# Cube-root mixing rule from weak dielectric contrast

I want the static permittivity of a dense film of monoclinic and cubic HfO$_2$ grains, expressed through the permittivities and volume fractions of the two phases. I first derive the effective permittivity to second order in the contrast, with a bound on the remainder. I then show that the cube-root average has the same expansion to that order.

## Premises and conventions

All permittivities are relative and static. The factor $\varepsilon_0$ is common to every term, so I write $\mathbf D=\varepsilon\mathbf E$ and leave it out.

1. Each grain has a real, positive, scalar permittivity. Symmetry allows a tensor in a monoclinic lattice, so the scalar is a premise of the model.
2. There is no free charge in the film or at its grain boundaries. Hence $\nabla\times\mathbf E=0$ and $\nabla\cdot(\varepsilon\mathbf E)=0$, where the second equation includes continuity of the normal component of $\mathbf D$ at each boundary.
3. The film is represented by a periodic cell that contains many grains. Angle brackets denote the volume average over this cell.
4. The mixture is statistically isotropic: a second-rank tensor formed by averaging over the microstructure is a multiple of the unit tensor.

I split the permittivity into its mean and its fluctuation,

$$\varepsilon(\mathbf r)=m+\delta(\mathbf r),\qquad m=\langle\varepsilon\rangle,\qquad \langle\delta\rangle=0,\qquad v=\langle\delta^2\rangle .$$

The contrast is measured by

$$q=\frac{\max|\delta|}{m},$$

and I assume $q<1$. "Second order" means that terms of order $q^3$ are dropped.

The applied field fixes the mean field, $\langle\mathbf E\rangle=\mathbf E_0$. The effective permittivity is defined by $\langle\mathbf D\rangle=\varepsilon_{\rm eff}\langle\mathbf E\rangle$, and it is a scalar by premise 4.

For periodic functions I use

$$f(\mathbf r)=\sum_{\mathbf k}f_{\mathbf k}e^{i\mathbf k\cdot\mathbf r},\qquad f_{\mathbf k}=\langle f e^{-i\mathbf k\cdot\mathbf r}\rangle,\qquad \langle f^*g\rangle=\sum_{\mathbf k}f_{\mathbf k}^*g_{\mathbf k}.$$

The size of a vector field is its root-mean-square value, $\|\mathbf F\|=\langle|\mathbf F|^2\rangle^{1/2}$.

## Step 1: one equation for the field

Because $\mathbf E$ is curl-free, each Fourier component with $\mathbf k\neq0$ is parallel to $\mathbf k$. I therefore define the operator $P$ that removes the mean of a field and keeps the part along $\mathbf k$:

$$(P\mathbf F)_{\mathbf k}=\hat{\mathbf k}\,(\hat{\mathbf k}\cdot\mathbf F_{\mathbf k})\quad(\mathbf k\neq0),\qquad (P\mathbf F)_{0}=0,\qquad \hat{\mathbf k}=\mathbf k/|\mathbf k| .$$

Applying it twice changes nothing further, so $P^2=P$. The matrix $\hat k_i\hat k_j$ is real and symmetric, so $\langle\mathbf F\cdot P\mathbf G\rangle=\langle P\mathbf F\cdot\mathbf G\rangle$ for real fields. Thus $P$ is an orthogonal projector, and $\|P\mathbf F\|\le\|\mathbf F\|$.

The two field equations now read as follows.

- The field is curl-free with mean $\mathbf E_0$, so $P\mathbf E=\mathbf E-\mathbf E_0$.
- The displacement is divergence-free, so $\mathbf k\cdot(\varepsilon\mathbf E)_{\mathbf k}=0$, which means $P(\varepsilon\mathbf E)=0$.

Inserting $\varepsilon=m+\delta$ in the second statement and using the first gives

$$m(\mathbf E-\mathbf E_0)+P(\delta\mathbf E)=0,$$

or

$$\mathbf E=\mathbf E_0-\frac1m P(\delta\mathbf E).$$

Conversely, a solution of this equation has mean $\mathbf E_0$ and a fluctuating part along $\mathbf k$. Applying $P$ to it returns $P(\varepsilon\mathbf E)=0$. The single equation is therefore equivalent to the original problem.

## Step 2: expansion of the field

Let $A\mathbf F=P(\delta\mathbf F)/m$. The projector does not increase the norm, and $|\delta|\le qm$, so

$$\|A\mathbf F\|\le q\|\mathbf F\| .$$

For $q<1$ the equation $\mathbf E=\mathbf E_0-A\mathbf E$ has one solution, given by the convergent geometric series

$$\mathbf E=\mathbf E_0-A\mathbf E_0+A^2\mathbf E_0-\dots$$

I name the first correction and collect the rest:

$$\mathbf E=\mathbf E_0+\mathbf E_1+\mathbf R,\qquad \mathbf E_1=-\frac1mP(\delta\mathbf E_0),\qquad \mathbf R=\sum_{n\ge1}(-A)^n\mathbf E_1 .$$

Summing the norms of the terms gives

$$\|\mathbf R\|\le\left(q+q^2+\dots\right)\|\mathbf E_1\|=\frac{q}{1-q}\,\|\mathbf E_1\| .$$

## Step 3: the mean displacement

I take the component of $\langle\mathbf D\rangle$ along $\mathbf E_0$. Since $\langle\mathbf E\rangle=\mathbf E_0$,

$$\varepsilon_{\rm eff}E_0^2=\mathbf E_0\cdot\langle(m+\delta)\mathbf E\rangle=mE_0^2+\langle\delta\,\mathbf E_0\cdot\mathbf E\rangle .$$

Now I insert the three parts of the field. The part $\mathbf E_0$ contributes $\langle\delta\rangle E_0^2=0$. Both $\mathbf E_1$ and $\mathbf R$ lie in the range of $P$, so $P$ leaves them unchanged. I can therefore move the projector to the other factor:

$$\langle\delta\mathbf E_0\cdot\mathbf E_1\rangle=\langle P(\delta\mathbf E_0)\cdot\mathbf E_1\rangle=-m\langle|\mathbf E_1|^2\rangle,$$

$$\langle\delta\mathbf E_0\cdot\mathbf R\rangle=\langle P(\delta\mathbf E_0)\cdot\mathbf R\rangle=-m\langle\mathbf E_1\cdot\mathbf R\rangle .$$

The result is

$$\varepsilon_{\rm eff}=m-\frac{m\langle|\mathbf E_1|^2\rangle}{E_0^2}-\frac{m\langle\mathbf E_1\cdot\mathbf R\rangle}{E_0^2}.$$

The second term is minus a mean square, so the leading correction cannot be positive.

## Step 4: isotropy supplies the factor 1/3

From the definition of $\mathbf E_1$,

$$\langle|\mathbf E_1|^2\rangle=\frac1{m^2}\sum_{\mathbf k\ne0}|\delta_{\mathbf k}|^2(\hat{\mathbf k}\cdot\mathbf E_0)^2=\frac1{m^2}\sum_{ij}E_{0i}S_{ij}E_{0j},$$

with

$$S_{ij}=\sum_{\mathbf k\neq0}|\delta_{\mathbf k}|^2\,\hat k_i\hat k_j .$$

By premise 4, $S_{ij}=S\,\delta_{ij}$, where $\delta_{ij}$ is the Kronecker symbol. Its trace fixes $S$. Because $\hat{\mathbf k}$ is a unit vector and $\delta_{\mathbf k=0}=0$,

$$3S=\sum_{\mathbf k\neq0}|\delta_{\mathbf k}|^2=\langle\delta^2\rangle=v .$$

Hence

$$\langle|\mathbf E_1|^2\rangle=\frac{v}{3m^2}E_0^2 .$$

The Cauchy–Schwarz inequality and the bound on $\mathbf R$ control the last term of Step 3:

$$\frac{m|\langle\mathbf E_1\cdot\mathbf R\rangle|}{E_0^2}\le\frac{m\|\mathbf E_1\|\,\|\mathbf R\|}{E_0^2}\le\frac{v}{3m}\,\frac{q}{1-q}.$$

I have thus obtained

$$\boxed{\;\varepsilon_{\rm eff}=m-\frac{v}{3m}+r,\qquad |r|\le\frac{v}{3m}\,\frac{q}{1-q}\;}$$

Since $v\le q^2m^2$, the remainder satisfies $|r|\le mq^3/[3(1-q)]$. It is of third order, as required.

## Step 5: the cube-root form

I now expand the average of a general power $p\neq0$ of the permittivity. With $u=\delta/m$, so that $\langle u\rangle=0$ and $\langle u^2\rangle=v/m^2$, the binomial series gives

$$\langle\varepsilon^p\rangle=m^p\langle(1+u)^p\rangle=m^p\left[1+\frac{p(p-1)}2\frac{v}{m^2}+O(q^3)\right].$$

Taking the power $1/p$ multiplies the second-order term in the bracket by $1/p$:

$$\langle\varepsilon^p\rangle^{1/p}=m+\frac{p-1}{2}\,\frac{v}{m}+O(q^3).$$

This agrees with the boxed result for $v>0$ if

$$\frac{p-1}{2}=-\frac13,\qquad\text{that is}\qquad p=\frac13 .$$

Among the averages of nonzero powers, the cube root is therefore the one selected by the second-order term. The rule is

$$\boxed{\;\varepsilon_{\rm eff}^{1/3}=\langle\varepsilon^{1/3}\rangle+O(q^3)\;}$$

where the order symbol refers to fixed $m$.

The equivalence of the two forms ends at second order. Carrying the cube-root expansion one term further, I use

$$(1+u)^{1/3}=1+\frac u3-\frac{u^2}9+\frac{5u^3}{81}+O(u^4).$$

Averaging and cubing then give

$$\langle\varepsilon^{1/3}\rangle^3=m-\frac{v}{3m}+\frac{5\langle\delta^3\rangle}{27m^2}+O(q^4).$$

The last written term belongs to the cube-root formula. The derivation of $\varepsilon_{\rm eff}$ above bounds the third-order contribution but does not evaluate it, so it does not establish this term as a property of the mixture.

## Check: dilute spheres

I test the coefficient on a geometry whose field can be found without the weak-contrast expansion. Spheres of permittivity $\varepsilon_2=\varepsilon_1+\Delta$ occupy a small volume fraction $f$ of a host with permittivity $\varepsilon_1$.

For one sphere of radius $a$ in a uniform field, I take the potential $-E_{\rm in}r\cos\theta$ inside and $-E_0r\cos\theta+B\cos\theta/r^2$ outside. Continuity of the potential and of the normal displacement at $r=a$ requires

$$E_{\rm in}=E_0-\frac{B}{a^3},\qquad \varepsilon_2E_{\rm in}=\varepsilon_1\left(E_0+\frac{2B}{a^3}\right).$$

Eliminating $B$ gives

$$E_{\rm in}=\frac{3\varepsilon_1}{\varepsilon_2+2\varepsilon_1}E_0=\frac{3\varepsilon_1}{3\varepsilon_1+\Delta}E_0 .$$

The mean displacement is $\varepsilon_1$ times the mean field plus $f\Delta$ times the mean field inside the spheres. To first order in $f$, the interaction between spheres drops out and

$$\varepsilon_{\rm eff}=\varepsilon_1+f\,\frac{3\varepsilon_1\Delta}{3\varepsilon_1+\Delta}
=\varepsilon_1+f\left(\Delta-\frac{\Delta^2}{3\varepsilon_1}+O(\Delta^3)\right).$$

For the same mixture, $m=\varepsilon_1+f\Delta$ and $v=f(1-f)\Delta^2$. To first order in $f$ and second order in $\Delta$, the expression $m-v/(3m)$ becomes $\varepsilon_1+f[\Delta-\Delta^2/(3\varepsilon_1)]$. The two calculations agree, including the sign and the factor $1/3$.

## Numerical illustration: monoclinic and cubic HfO$_2$ grains

I consider a model film with a cubic volume fraction $f_c$ of 0.4; the remaining volume is monoclinic. I assign the monoclinic grains an assumed scalar permittivity $\varepsilon_m$ of 18 and the cubic grains an assumed permittivity $\varepsilon_c$ of 28. The results below belong to this model.

For two phases the mean and variance are

$$m=(1-f_c)\varepsilon_m+f_c\varepsilon_c,\qquad v=f_c(1-f_c)(\varepsilon_c-\varepsilon_m)^2 .$$

The variance follows from the deviations $-f_c(\varepsilon_c-\varepsilon_m)$ in the monoclinic grains and $(1-f_c)(\varepsilon_c-\varepsilon_m)$ in the cubic grains, weighted by their volume fractions.

| Quantity | Value |
|---|---|
| Mean $m$ | 22.00 |
| Variance $v$ | 24.00 |
| Contrast $q$ | 0.273 |
| Second-order correction $-v/(3m)$ | −0.364 |
| $m-v/(3m)$ | 21.636 |
| $\langle\varepsilon^{1/3}\rangle^3$ | 21.650 |
| Bound on $\lvert r\rvert$ | 0.136 |

The contrast satisfies $q<1$, so the bound applies. It places the effective permittivity of the model between 21.500 and 21.773.

For a second test I use the Hashin–Shtrikman bounds. They hold for a statistically isotropic mixture of two phases with positive scalar permittivities. With $\varepsilon_m<\varepsilon_c$ they read

$$\varepsilon_m+\frac{f_c}{\dfrac1{\varepsilon_c-\varepsilon_m}+\dfrac{1-f_c}{3\varepsilon_m}}\le\varepsilon_{\rm eff}\le
\varepsilon_c+\frac{1-f_c}{\dfrac1{\varepsilon_m-\varepsilon_c}+\dfrac{f_c}{3\varepsilon_c}} .$$

Their values here are 21.600 and 21.700. Both the second-order result and the cube-root result lie between them. The cube-root rule thus assigns this model film a permittivity of 21.65, compared with 22.00 for the plain volume average.

How well do the cube-root rule and the second-order result keep together as the contrast between the phases grows? The plot shows both, with the Hashin–Shtrikman bounds, as deviations from the volume average $m$ against $\varepsilon_c$, at fixed $f_c$ = 0.4 and $\varepsilon_m$ = 18. The bounds spread apart with increasing $\varepsilon_c$, while the two results stay close to each other and between the bounds over the whole range shown.

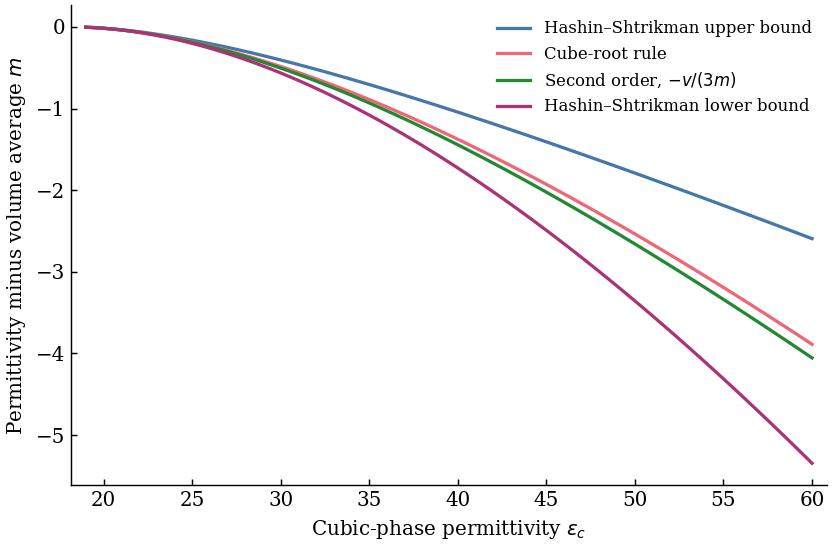

